# Electric orientation energy of a cylinder array

A block copolymer film with cylindrical domains lies between two flat electrodes held at a fixed voltage. Turning the cylinders from transverse to parallel to the field lowers the electric free energy per volume by

$$
w=\frac{\varepsilon_0E^2}{2}\,\frac{f(1-f)(\varepsilon_c-\varepsilon_m)^2}{(1-f)\varepsilon_c+(1+f)\varepsilon_m}.
$$

Here $f$ is the volume fraction of the cylinders, $\varepsilon_c$ and $\varepsilon_m$ are the relative permittivities of cylinders and matrix, and $E=V/d$ is the voltage divided by the film thickness. A positive $w$ means that the parallel state has the lower free energy.

The derivation has three parts: the free energy of a film at fixed voltage, the effective permittivity for each orientation, and the difference of the two permittivities.

## Premises and conventions

1. **Materials.** Both phases are linear, isotropic, lossless dielectrics. Their permittivities are positive and independent of the field. There is no free charge inside the film or on the internal interfaces. The temperature is fixed.
2. **Geometry.** The cylinders are straight, parallel and circular, with sharp walls. Their shape and their fraction $f$, with $0<f<1$, are the same in both orientations.
3. **Film.** The film fills the gap between the electrodes. Fringe fields at its lateral edges are dropped. On the scale of the film thickness, the array is represented by a homogeneous medium with permittivity $\varepsilon_\parallel$ along the cylinder axes and $\varepsilon_\perp$ across them.
4. **Maxwell Garnett approximation in two dimensions.** For a transverse field, the part of the cross section that belongs to one cylinder is replaced by a concentric circle of equal area. On the rim of this circle the potential is that of the uniform average field.

"Parallel" and "transverse" describe the cylinder axes relative to the applied field. The field is normal to the film, so parallel cylinders stand upright and transverse cylinders lie in the film plane.

The quantity $w$ is the electric part of the free energy change. Interfacial and elastic contributions are separate terms and are not part of it.

## Free energy at fixed voltage

Let the film have area $S$ and effective permittivity $\varepsilon$ along the field. Its capacitance and charge are

$$
C=\frac{\varepsilon_0\varepsilon S}{d},\qquad Q=CV .
$$

Charging the capacitor at fixed temperature and fixed orientation stores the free energy

$$
F=\int_0^{CV}\frac{q}{C}\,dq=\frac{CV^2}{2}.
$$

Now let the cylinders turn, so that the capacitance changes by $\Delta C$ while the source holds $V$ constant. Two energies change:

- The stored free energy changes by $\Delta F=V^2\Delta C/2$.
- The source delivers the charge $\Delta Q=V\Delta C$ at the voltage $V$, so it supplies the work $V\Delta Q=V^2\Delta C$.

The film and the source together therefore change their free energy by

$$
\Delta F-V\Delta Q=\frac{V^2\Delta C}{2}-V^2\Delta C=-\frac{V^2\Delta C}{2}.
$$

This is the change of the function

$$
G=F-QV=-\frac{CV^2}{2}.
$$

At fixed voltage and temperature, a spontaneous change lowers $G$. Division by the film volume $Sd$ gives the density

$$
g=-\frac{1}{Sd}\,\frac{\varepsilon_0\varepsilon S}{d}\,\frac{V^2}{2}
=-\frac{\varepsilon_0\varepsilon E^2}{2}.
$$

The minus sign comes from the work of the source. An orientation with a larger permittivity stores more field energy, yet it has the lower $G$, because the source supplies twice the increase in stored energy.

The free energy released on turning from transverse to parallel is

$$
w=g_\perp-g_\parallel=\frac{\varepsilon_0E^2}{2}\left(\varepsilon_\parallel-\varepsilon_\perp\right).
$$

It remains to find the two permittivities.

## Field parallel to the cylinders

Let $z$ point along the field and along the cylinder axes. The trial potential $u=-Ez$ meets every condition of the problem:

- It satisfies Laplace's equation in both phases.
- It is constant on each electrode and gives the voltage $Ed$ between them.
- It is continuous across the cylinder walls.
- Its field is tangential to the walls, so the normal displacement vanishes on both sides and is continuous.

The potential is fixed by these conditions up to a constant, so this is the solution. The field equals $E$ in both phases. The displacement is $\varepsilon_0\varepsilon_cE$ over the area fraction $f$ and $\varepsilon_0\varepsilon_mE$ over the fraction $1-f$. Its average defines the effective permittivity:

$$
\varepsilon_\parallel=f\varepsilon_c+(1-f)\varepsilon_m .
$$

This step does not use the fourth premise.

## Field transverse to the cylinders

### The cell problem

Let the cylinder radius be $a$ and the cell radius $b$. Equal area fractions require

$$
f=\frac{a^2}{b^2}.
$$

Use polar coordinates $(r,\varphi)$ in the cross section, with $\varphi$ measured from the field direction. The potential on the rim is

$$
u(b,\varphi)=-Eb\cos\varphi .
$$

The cell is circularly symmetric, and the rim potential contains the single harmonic $\cos\varphi$. The solution therefore contains this harmonic alone. The radial solutions of Laplace's equation for it are $r$ and $1/r$, and the potential must stay finite at the centre. This gives

$$
u=\begin{cases}
-E_c\,r\cos\varphi, & r<a,\\[2pt]
-\left(Ar+\dfrac{B}{r}\right)\cos\varphi, & a<r<b .
\end{cases}
$$

The field inside the cylinder is uniform and equals $E_c$. Three conditions fix the three constants.

**Continuity of the potential at $r=a$:**

$$
E_c=A+\frac{B}{a^2}.
$$

**Continuity of the radial displacement at $r=a$:**

$$
\varepsilon_cE_c=\varepsilon_m\left(A-\frac{B}{a^2}\right).
$$

**The rim potential at $r=b$:**

$$
E=A+\frac{B}{b^2}.
$$

### Solving for the constants

Multiply the first condition by $\varepsilon_m$ and add it to the second. The terms with $B$ cancel:

$$
(\varepsilon_c+\varepsilon_m)E_c=2\varepsilon_mA
\quad\Rightarrow\quad
E_c=\frac{2\varepsilon_m}{\varepsilon_c+\varepsilon_m}\,A .
$$

Insert this into the first condition:

$$
B=a^2(E_c-A)=-a^2\beta A,\qquad
\beta=\frac{\varepsilon_c-\varepsilon_m}{\varepsilon_c+\varepsilon_m}.
$$

With $a^2/b^2=f$, the rim condition becomes

$$
E=A(1-f\beta)\quad\Rightarrow\quad A=\frac{E}{1-f\beta}.
$$

The denominator is positive, because $|\beta|<1$ for positive permittivities and $f<1$.

### Reading off the permittivity

The radial displacement at the rim is

$$
D_r(b,\varphi)=-\varepsilon_0\varepsilon_m\left.\frac{\partial u}{\partial r}\right|_{b}
=\varepsilon_0\varepsilon_m\left(A-\frac{B}{b^2}\right)\cos\varphi
=\varepsilon_0\varepsilon_mA(1+f\beta)\cos\varphi .
$$

A homogeneous cell of permittivity $\varepsilon_\perp$ with the same rim potential has $D_r=\varepsilon_0\varepsilon_\perp E\cos\varphi$. The two cells are equivalent at their rims when

$$
\varepsilon_\perp=\varepsilon_m\frac{1+f\beta}{1-f\beta}.
$$

Multiplying numerator and denominator by $\varepsilon_c+\varepsilon_m$ removes $\beta$:

$$
\varepsilon_\perp=\varepsilon_m\,
\frac{(1+f)\varepsilon_c+(1-f)\varepsilon_m}{(1-f)\varepsilon_c+(1+f)\varepsilon_m}.
$$

### The same permittivity gives the cell energy

The free energy argument needs a permittivity that also accounts for the stored energy. Per unit length of cylinder, the stored energy of the cell is

$$
\frac12\int\mathbf E\cdot\mathbf D\,dS
=-\frac12\int\nabla u\cdot\mathbf D\,dS
=-\frac12\oint_{r=b}u\,D_r\,b\,d\varphi .
$$

The last step uses $\nabla\cdot\mathbf D=0$ in each phase. The contributions from the two sides of the wall at $r=a$ cancel, because $u$ and $D_r$ are continuous there. Inserting the rim values gives

$$
\frac12\,\varepsilon_0\varepsilon_\perp E^2b^2\int_0^{2\pi}\cos^2\varphi\,d\varphi
=\frac{\varepsilon_0\varepsilon_\perp E^2}{2}\,\pi b^2 .
$$

This is the energy of a homogeneous cell of the same area, so the flux and the energy define the same $\varepsilon_\perp$.

### Link to the mean-field form

The Maxwell Garnett approximation can also be stated through average fields. In the matrix part of the cell, the field component along the applied field is

$$
E_x=A-\frac{B}{r^2}\cos2\varphi ,
$$

and the other component is $E_y=-(B/r^2)\sin2\varphi$. Both angular terms vanish on integration over $\varphi$. The mean matrix field is therefore $A$, directed along the applied field.

The relation $E_c=2\varepsilon_mA/(\varepsilon_c+\varepsilon_m)$ follows from the two wall conditions without use of the rim. It thus holds equally for a lone cylinder in an infinite matrix with the applied field $A$. The fourth premise consequently amounts to this statement: each cylinder responds as a lone cylinder exposed to the mean matrix field.

The averages over the cell confirm the result:

$$
fE_c+(1-f)A=A(1-f\beta)=E,
$$

$$
f\varepsilon_cE_c+(1-f)\varepsilon_mA=\varepsilon_mA(1+f\beta)=\varepsilon_\perp E .
$$

## The difference of the permittivities

Write $N=(1-f)\varepsilon_c+(1+f)\varepsilon_m$ for the denominator of $\varepsilon_\perp$. Then

$$
N(\varepsilon_\parallel-\varepsilon_\perp)=
\left[f\varepsilon_c+(1-f)\varepsilon_m\right]N
-\varepsilon_m\left[(1+f)\varepsilon_c+(1-f)\varepsilon_m\right].
$$

Collect the terms by powers of the permittivities:

- The coefficient of $\varepsilon_c^2$ is $f(1-f)$.
- The coefficient of $\varepsilon_c\varepsilon_m$ is $f(1+f)+(1-f)^2-(1+f)=-2f(1-f)$.
- The coefficient of $\varepsilon_m^2$ is $(1-f)(1+f)-(1-f)=f(1-f)$.

The three terms form a perfect square:

$$
\varepsilon_\parallel-\varepsilon_\perp=
\frac{f(1-f)(\varepsilon_c-\varepsilon_m)^2}{(1-f)\varepsilon_c+(1+f)\varepsilon_m}.
$$

Multiplication by $\varepsilon_0E^2/2$ gives the orientation energy $w$ stated at the top of the page.

## What the formula implies

**Sign.** The numerator is a square and the denominator is positive. Hence $w>0$ whenever $\varepsilon_c\ne\varepsilon_m$. The parallel state is favoured whether the cylinders or the matrix have the larger permittivity.

**Small contrast.** Set $\varepsilon_c=\varepsilon_m+\delta$. The denominator becomes $2\varepsilon_m+(1-f)\delta$, and to leading order in $\delta$

$$
w\simeq\frac{\varepsilon_0E^2}{4}\,\frac{f(1-f)\,\delta^2}{\varepsilon_m}.
$$

**Exchange of the materials.** The denominator can be written as $\varepsilon_c+\varepsilon_m-f(\varepsilon_c-\varepsilon_m)$. Exchanging the two permittivities at fixed $f$ leaves the numerator unchanged and reverses the sign of the last term. For a given pair of unequal permittivities, $w$ is therefore larger when the cylinders have the higher one.

## Intermediate angles

Let $\theta$ be the angle between the cylinder axes and the field. The homogenised film has the permittivity $\varepsilon_\parallel$ along the axis and $\varepsilon_\perp$ in the two directions across it. Projecting this tensor onto the film normal gives

$$
\varepsilon_{zz}=\varepsilon_\parallel\cos^2\theta+\varepsilon_\perp\sin^2\theta .
$$

The average field is laterally uniform and has no tangential component at the electrodes. It therefore points along $z$ throughout the film, and the electrode charge density is $\varepsilon_0\varepsilon_{zz}E$. The free energy density follows as

$$
g(\theta)=-\frac{\varepsilon_0E^2}{2}\,\varepsilon_{zz}
=g_\parallel+w\sin^2\theta .
$$

Its derivative is $dg/d\theta=w\sin2\theta$, which is positive for $0<\theta<\pi/2$. The electric free energy falls steadily as the axes turn towards the field, so the electric term contributes no barrier along this path.

## Why the voltage condition matters

Suppose that the source is disconnected while the cylinders are transverse and the field is $E$. The electrode charge then stays fixed, and so does the displacement $D=\varepsilon_0\varepsilon_\perp E$. No source exchanges work with the film, so the stored energy density $D^2/(2\varepsilon_0\varepsilon)$ is the function that falls. Turning the cylinders now releases

$$
w_Q=\frac{D^2}{2\varepsilon_0}\left(\frac1{\varepsilon_\perp}-\frac1{\varepsilon_\parallel}\right)
=\frac{\varepsilon_\perp}{\varepsilon_\parallel}\,w .
$$

The parallel state is again favoured. For unequal permittivities $\varepsilon_\perp<\varepsilon_\parallel$, so the energy released is smaller than at fixed voltage. The formula for $w$ therefore belongs to a connected source.

## Numerical illustration: PMMA cylinders in polystyrene

Consider a model film of poly(methyl methacrylate) (PMMA) cylinders in a polystyrene matrix, with $f=$ 0.3. The permittivities are assumed parameters: $\varepsilon_c=$ 6 for the cylinders and $\varepsilon_m=$ 2.5 for the matrix. The energies below are therefore those of the model.

The film is 500 nm thick, the voltage is 20 V and the temperature is 450 K. The field is

$E=V/d=$ 4.00 × 10⁷ V/m.

The two permittivities and their difference are:

| Quantity | Value |
|---|---|
| $\varepsilon_\parallel$, cylinders upright | 3.550 |
| $\varepsilon_\perp$, cylinders in the film plane | 3.205 |
| $\varepsilon_\parallel-\varepsilon_\perp$ | 0.3453 |

The factor $\varepsilon_0E^2/2$ equals 7080 J/m³. Its product with the permittivity difference is the orientation energy at fixed voltage:

$w=$ 2450 J/m³.

Multiplication by the film thickness gives the energy released per film area, $wd=$ 0.00122 J/m².

To compare $w$ with the thermal energy, let a region of volume $v$ turn as a unit. It releases $wv$, which equals $k_BT$ when

$v=k_BT/w=$ 2540 nm³.

A cube of this volume has an edge of 13.6 nm, which is smaller than the film thickness. In this model, a larger region that turns as a unit from transverse to parallel releases more than $k_BT$ of electric free energy.

The plot below shows $w$ at fixed voltage as a function of the cylinder permittivity $\varepsilon_c$, together with its small-contrast form, for $f=$ 0.3, $\varepsilon_m=$ 2.5 and $E=$ 4.00 × 10⁷ V/m. The energy vanishes only where the two permittivities are equal and is positive on both sides of this point. The small-contrast form is too low for $\varepsilon_c<\varepsilon_m$ and too high for $\varepsilon_c>\varepsilon_m$.

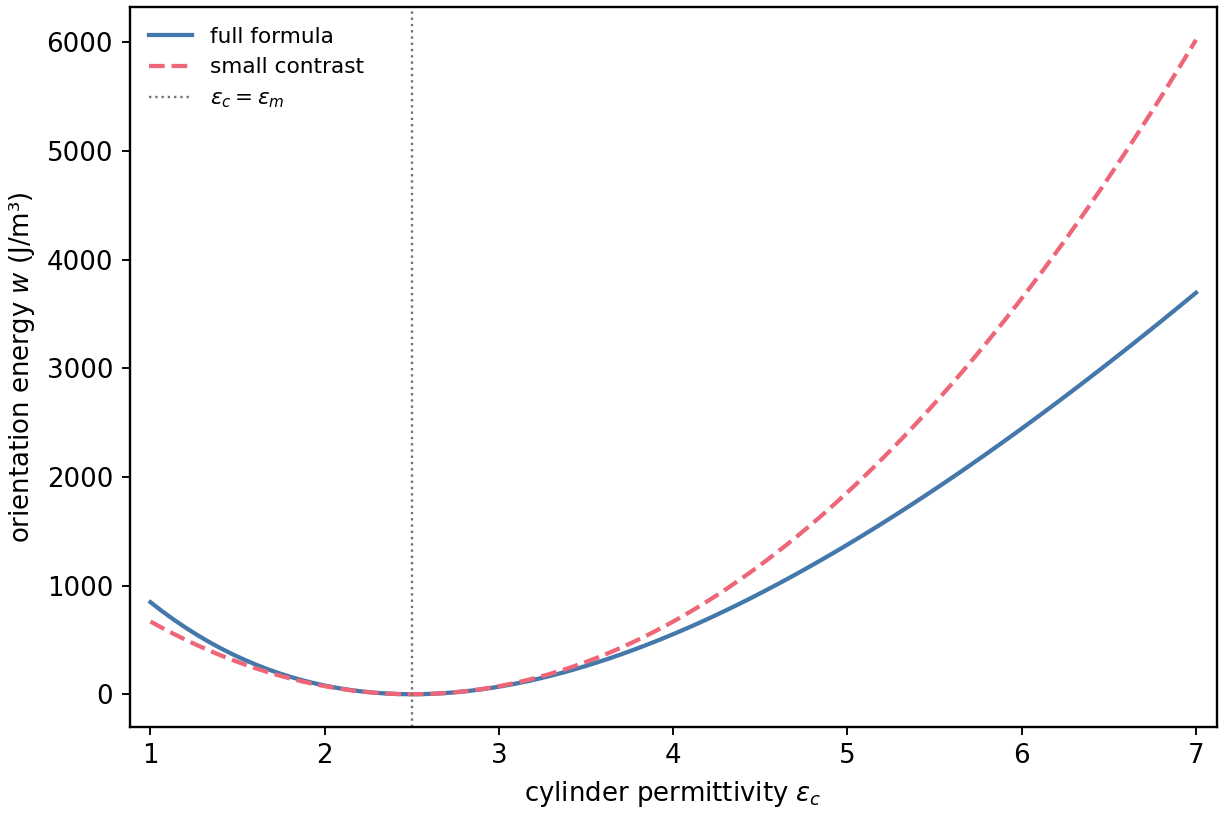

